## How the thickness deficit responds to seed density and growth speed

A Co-W-P barrier is deposited electrolessly on a flat dielectric activated with palladium. The model rests on these premises:

- The palladium seeds are points, placed independently at random with mean number $N$ per area.
- Deposition starts on all seeds at $t=0$. The bare dielectric is inert.
- The deposit surface advances along its normal at constant speed $v$, so the film at time $t$ is the union of hemispheres of radius $R=vt$.

The mean thickness $\bar h$ is the deposit volume per substrate area. A continuous catalyst layer would give the thickness $vt$. The **deficit** is $D=vt-\bar h$.

### The result

The height above a substrate point is set by its nearest seed, at distance $r$: it is $\sqrt{R^2-r^2}$ for $r<R$ and zero otherwise. For random seeds the probability that $r$ exceeds $\rho$ is $e^{-\pi N\rho^2}$. The height therefore exceeds $z$ with probability $1-e^{-\pi N(R^2-z^2)}$, and integration over $z$ gives

$$\bar h=\int_0^R\left[1-e^{-\pi N(R^2-z^2)}\right]dz .$$

With $k=\sqrt{\pi N}$ and $x=kR$,

$$D=\frac{F(x)}{k},\qquad F(x)=e^{-x^2}\int_0^x e^{s^2}\,ds ,$$

where $F$ is the Dawson function.

### Question

The assumed seed density is 10¹¹ cm⁻² and the assumed speed is 0.2 nm/s. Predict the sign and size of the change in $D$ when

1. $v$ is doubled, for a deposition of 25 s;
2. $N$ is quadrupled, for the same 25 s;
3. $v$ is doubled, for a deposition of 200 s;
4. $N$ is quadrupled, for the same 200 s;
5. $v$ is multiplied by 1.1, for a deposition that ends when $D$ is at its peak.

All other parameters stay fixed in each case.

### Prediction by reasoning

**Seed density.** A larger $N$ lowers the probability of a distant nearest seed at every distance. The film becomes thicker on average while $vt$ stays the same, so $D$ falls at any time $t>0$.

**Speed.** A larger $v$ raises both $vt$ and $\bar h$, so the sign depends on the stage of growth.

*Early, $x\ll1$.* The hemispheres are nearly all separate, and $\bar h\approx\tfrac23\pi NR^3$. Hence

$$D\approx R\left(1-\tfrac23x^2\right).$$

Most of the dielectric is bare, and $D$ grows with $v$.

*Late, $x\gg1$.* Expand $R-\sqrt{R^2-r^2}\approx r^2/(2R)+r^4/(8R^3)$ and use the averages $\langle r^2\rangle=1/k^2$ and $\langle r^4\rangle=2/k^4$. Points with $r>R$ have probability $e^{-x^2}$, which vanishes faster than any power of $1/x$. Hence

$$D\approx\frac{1}{2\pi Nvt}\left(1+\frac{1}{2x^2}\right).$$

The hemispheres flatten as they grow, and $D$ falls with $v$.

**Size.** Doubling $v$ and quadrupling $N$ both take $x$ to $2x$. The second change also doubles $k$, so its factor is half that of the first:

$$\frac{D_{2v}}{D}=\frac{F(2x)}{F(x)},\qquad \frac{D_{4N}}{D}=\frac{F(2x)}{2F(x)} .$$

To the order kept above,

$$\frac{F(2x)}{F(x)}\approx 2\left(1-2x^2\right)\ \text{(early)},\qquad \frac{F(2x)}{F(x)}\approx\frac12\left(1-\frac{3}{8x^2}\right)\ \text{(late)},$$

with $x$ taken before the change.

**At the peak.** Differentiation gives $F'=1-2xF$. Where $F'=0$, $F''=-2F<0$, so every stationary point is a maximum and there can be only one. It lies at $x_*=$ 0.924, where $F(x_*)=1/(2x_*)=$ 0.541. A fractional change $\varepsilon$ in $v$ has no first-order effect there. To second order

$$\frac{\Delta D}{D}\approx-(x_*\varepsilon)^2 ,$$

so $D$ falls whether $v$ is raised or lowered.

### Check by calculation

The starting values are $x=$ 0.280 at 25 s and $x=$ 2.24 at 200 s, on opposite sides of $x_*$. The calculated columns use the full function $F$.

| Change | Predicted factor in $D$ | Calculated factor | $D$ before (nm) | $D$ after (nm) |
|---|---|---|---|---|
| 1. Early, $v\to2v$ | 1.69 | 1.72 | 4.75 | 8.15 |
| 2. Early, $N\to4N$ | 0.843 | 0.858 | 4.75 | 4.07 |
| 3. Late, $v\to2v$ | 0.463 | 0.444 | 4.60 | 2.04 |
| 4. Late, $N\to4N$ | 0.231 | 0.222 | 4.60 | 1.02 |

In these four cases the predicted and calculated factors agree to better than one part in ten.

With $v$ doubled, the deficit peaks at the same height but in half the time. The curves give $D$ against deposition time for $N=$ 10¹¹ cm⁻² and $v=$ 0.2 nm/s, and for each change made alone; the vertical lines mark 25 s and 200 s. The curve for doubled $v$ lies above the original at the first line and below it at the second, while the curve for quadrupled $N$ lies below the original at both.

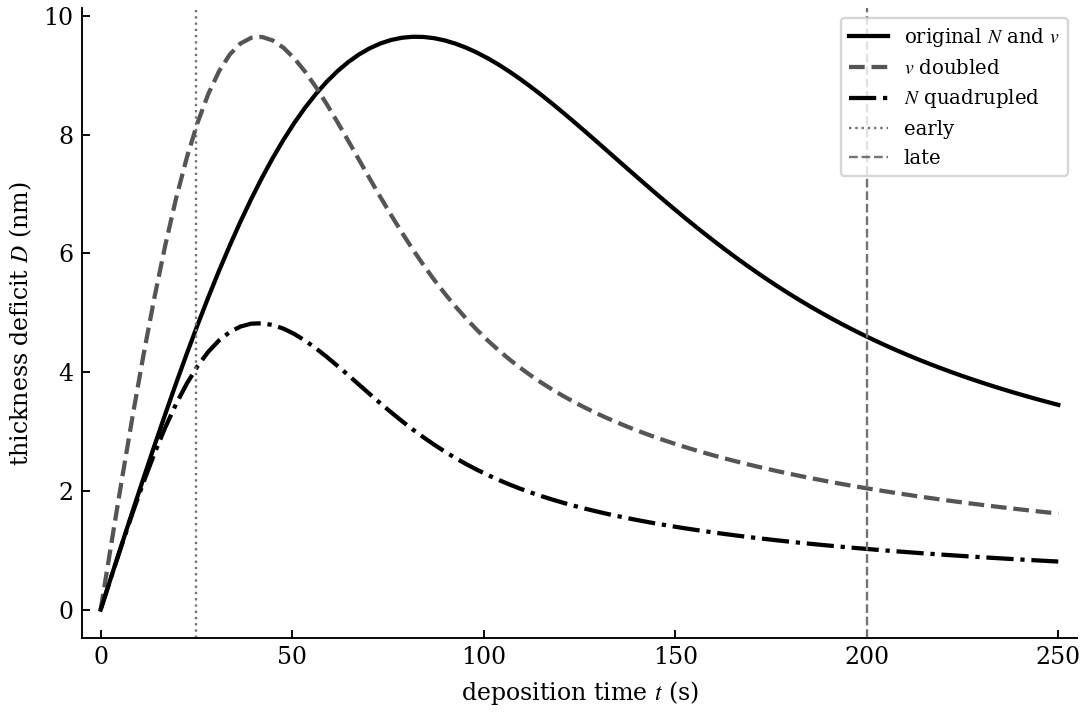

For change 5, the peak deficit is 9.65 nm, reached at $t_*=x_*/(kv)=$ 82.4 s. The predicted relative change in $D$ is −0.854 %, and the calculated one is −0.804 %.

Doubling the speed thus raises the deficit in the short deposition and lowers it in the long one, while quadrupling the seed density lowers it in both. These values belong to the model with its assumed $N$ and $v$.